Fuel demand of a methane-oxygen burner with a nitrogen purge

Problem

An abatement burner receives 100 slm of pump-purge nitrogen carrying 1 slm of CF₄. Methane and oxygen enter in the ratio 1:2. All gases enter at T₀ = 300 K, and the outlet must reach T = 1800 K. One slm is the molar flow of one litre per minute of ideal gas at 273.15 K and 101325 Pa.

The burner is a steady, adiabatic, constant-pressure model without shaft work or changes in kinetic and potential energy. Nitrogen passes through unreacted. Two gas-phase reactions run to completion, without dissociation of the products:

CH₄ + 2 O₂ → CO₂ + 2 H₂O
CF₄ + 2 H₂O → CO₂ + 4 HF

Assumed model parameters:
Heat released at T₀ per mole of CH₄, with water as vapour: LHV = 800 kJ/mol
Heat released at T₀ per mole of CF₄: q = 70 kJ/mol
Constant molar heat capacities, in J/(mol K): N₂ 33, CO₂ 53, H₂O 42, HF 31

Find (a) the methane and oxygen flows, (b) the extra methane per extra slm of purge, and (c) the temperature at which the purge's fuel demand diverges.

Solution

Step 1: Energy balance. Let n_f, n_N and n_C be the molar flows of methane, nitrogen and CF₄. The outlet carries n_f + n_C of CO₂, 2(n_f − n_C) of H₂O, 4n_C of HF and n_N of N₂. The heat released at T₀ warms these gases to T:

n_f LHV + n_C q = (n_f + n_C) Δh(CO₂) + 2(n_f − n_C) Δh(H₂O) + 4n_C Δh(HF) + n_N Δh(N₂)

Here Δh = c(T − T₀), with c the molar heat capacity. Collecting the terms in n_f gives

n_f = [n_N Δh(N₂) + n_C w] / D
D = LHV − Δh(CO₂) − 2Δh(H₂O)
w = Δh(CO₂) + 4Δh(HF) − 2Δh(H₂O) − q

D is the heat that one mole of methane has left after warming its own products. The first term of n_f is the purge demand, and the second is the CF₄ demand.

Step 2: Enthalpies. With T − T₀ = 1500 K:

Δh(N₂) = 33 J/(mol K) × 1500 K = 49.5 kJ/mol
Δh(CO₂) = 79.5 kJ/mol
Δh(H₂O) = 63 kJ/mol
Δh(HF) = 46.5 kJ/mol

Hence D = 594.5 kJ/mol and w = 69.5 kJ/mol.

Step 3: Flows (a). The ratios of enthalpies are pure numbers, so the flows stay in slm:

Purge: 100 slm × 49.5 / 594.5 = 8.326 slm
CF₄: 1 slm × 69.5 / 594.5 = 0.1169 slm

The burner needs n_f = 8.44 slm of methane and 2n_f = 16.9 slm of oxygen. The purge accounts for 98.6 % of the methane. Since n_f exceeds n_C, combustion supplies enough water for the CF₄ reaction.

In molar units n_f = 0.00628 mol/s, so the firing power is n_f LHV = 5.02 kW.

Step 4: Purge sensitivity (b). At fixed T and n_C, n_f is linear in n_N with slope Δh(N₂)/D. Each extra slm of nitrogen costs 0.0833 slm of methane.

Step 5: Divergence (c). Without CF₄, n_f = n_N Δh(N₂)/D. As T rises, D falls to zero at

T_ad = T₀ + LHV / [c(CO₂) + 2c(H₂O)] = 6139 K

This is the model's adiabatic flame temperature for undiluted methane and oxygen. There the combustion products take up all the heat released, and no finite fuel flow can also heat the purge. The required 1800 K lies below T_ad, so the demand found in (a) is finite.

Step 5 is illustrated by the methane demand of 100 slm of nitrogen without CF₄, plotted on a logarithmic scale against the outlet temperature T, with T₀ fixed at 300 K. The demand is 8.33 slm at the required 1800 K and shoots up as T approaches T_ad.

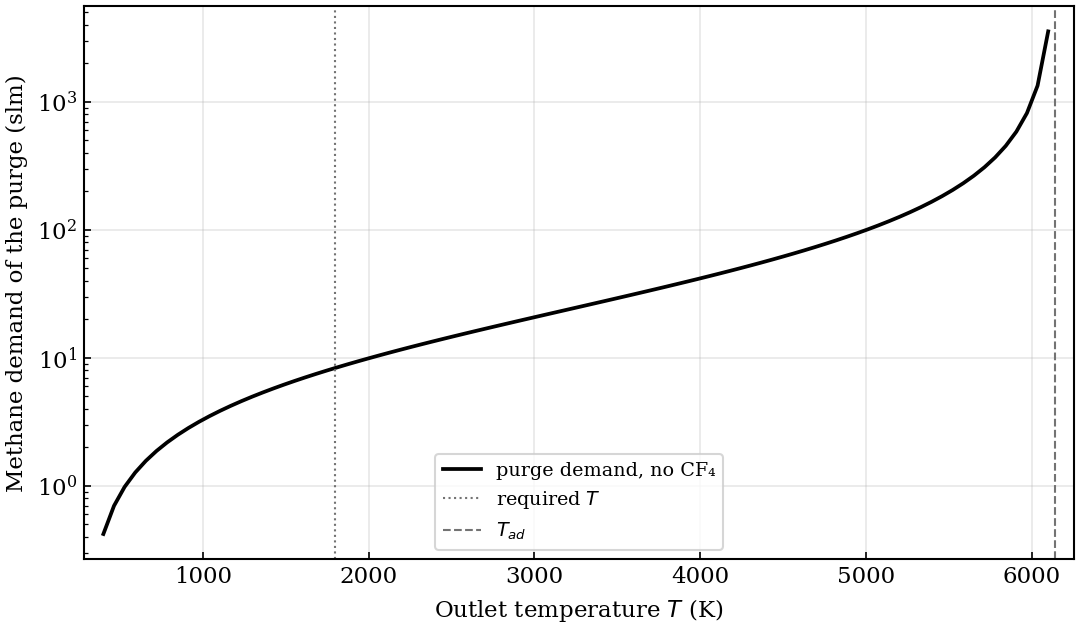

